**Worst interlayer thickness for a metal on n-Ge: response to changed parameters**

**Model**

A GeO₂ interlayer of thickness t separates a metal from n-type Ge. Metal-induced gap states in the Ge have the density D = D₀ exp(−t/λ) per area and energy, constant in energy. Their charge is placed in a sheet at depth δ inside the Ge. The metal screens at its surface, and depletion charge and fixed oxide charge are omitted. The relative permittivities are ε_i for the interlayer and ε_s for Ge; q > 0 is the elementary charge.

Let Φ be the metal work function, χ the electron affinity of Ge, φ the electron barrier at the sheet, and φ₀ the barrier at which the gap states are neutral. For φ > φ₀ the states carry the positive charge qD(φ − φ₀) per area. The field between this sheet and its image charge in the metal lowers the Ge bands, so

φ = Φ − χ − P(φ − φ₀),
P(t) = (q²D₀/ε₀) exp(−t/λ) (t/ε_i + δ/ε_s).

Differentiation gives the pinning factor S = dφ/dΦ = 1/(1 + P). A small S means strong pinning.

With s = ε_i δ/ε_s, the Ge part of the dipole expressed as an interlayer thickness, P is proportional to (t + s) exp(−t/λ). Its derivative has the sign of λ − s − t. For s < λ, pinning is therefore strongest at

t* = λ − s,
P* = (q²D₀λ/(ε_i ε₀)) exp(s/λ − 1), S* = 1/(1 + P*).

For s ≥ λ the strongest pinning is at t = 0. In the limit s → 0, t* becomes λ.

**Question**

The model takes ε_s = 16.2 (compiled static value at 300 K, Ioffe Institute) and the assumed parameters ε_i = 6, D₀ = 5 × 10¹⁴ eV⁻¹ cm⁻², λ = 0.3 nm and δ = 0.4 nm. These give s = 0.148 nm, t* = 0.152 nm and S* = 0.268.

How do t* and S* respond to each of these changes, with all other parameters held fixed?

(a) D₀ rises to 10¹⁵ eV⁻¹ cm⁻².
(b) λ rises to 0.4 nm.
(c) ε_i rises to 9.
(d) δ rises to 0.6 nm.

(e) How does S respond if the parameters stay as they were, but the interlayer grows from t* to 1 nm?

**Reasoning**

The shift of t* follows from t* = λ − ε_i δ/ε_s. It is zero in (a), positive in (b) and negative in (c) and (d).

The sign of the change in S* follows from P at fixed thickness. For every t > 0, a larger D₀ or λ leaves more states, and a larger δ lengthens the dipole. Each raises P, hence also its maximum, and S* falls. A larger ε_i lowers the potential drop across the interlayer, so S* rises. Changes (c) and (d) thus move the worst thickness the same way but the pinning factor in opposite ways.

The size follows from the logarithmic derivatives of P*:

∂ln P*/∂ln D₀ = 1
∂ln P*/∂ln λ = t*/λ = 0.506
∂ln P*/∂ln ε_i = −t*/λ
∂ln P*/∂ln δ = s/λ = 0.494

Holding these exponents at their initial values turns each change into a power law for P*, and S* = 1/(1 + P*) gives the estimate.

In (e), P falls steadily beyond t*, so S rises.

**Calculation**

Inserting the changed parameters into the full formulas gives:

| Change | t* (nm) | S*, estimate | S*, full formula |
|---|---|---|---|
| none | 0.152 | 0.268 | 0.268 |
| (a) D₀ | 0.152 | 0.155 | 0.155 |
| (b) λ | 0.252 | 0.241 | 0.237 |
| (c) ε_i | 0.0778 | 0.310 | 0.301 |
| (d) δ | 0.0778 | 0.231 | 0.223 |

All predicted signs are confirmed. The estimate in (a) agrees with the full formula because P* is proportional to D₀. In (b) to (d) the second derivative of ln P* with respect to the logarithm of the changed parameter is s/λ > 0. The power law is the tangent to this convex curve, so it underestimates P* and overestimates S*.

The minimum of S deepens without shifting in (a), moves to a thicker interlayer and deepens in (b), and moves to the same thinner interlayer in (c) and (d), where it becomes shallower in (c) and deeper in (d). The curves show S = 1/(1 + P(t)) from the full formula against the interlayer thickness, for the initial parameters and for each change made alone. The initial values are ε_i = 6, D₀ = 5 × 10¹⁴ eV⁻¹ cm⁻², λ = 0.3 nm and δ = 0.4 nm, and ε_s = 16.2 holds throughout.

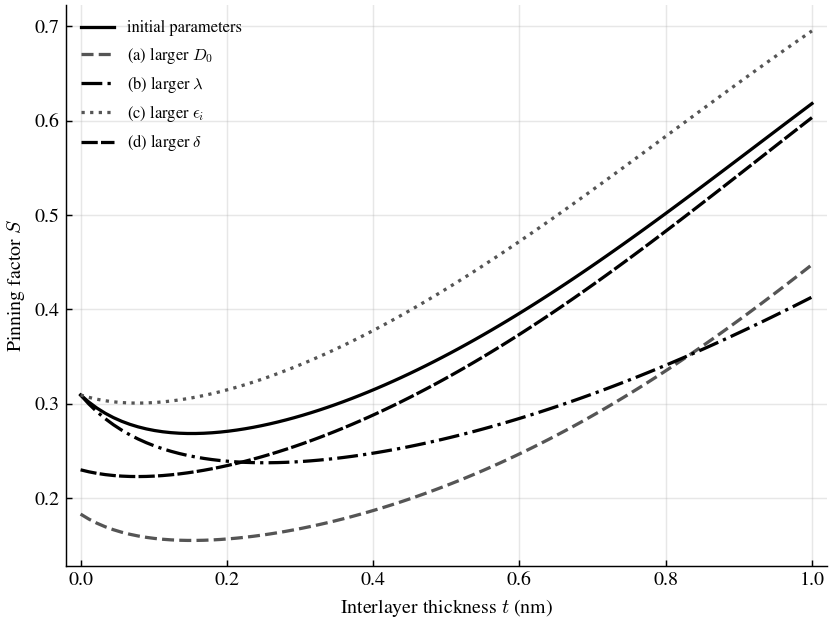

For (e), S rises from 0.268 to 0.618. The comparison with direct contact is different: S(0) = 0.309, so growing the first interlayer up to t* strengthens pinning. The loss is recovered at the nonzero thickness t_r that satisfies

(t_r + s) exp(−t_r/λ) = s,

which gives t_r = 0.383 nm. In this model, an interlayer weakens pinning relative to direct contact when t > t_r.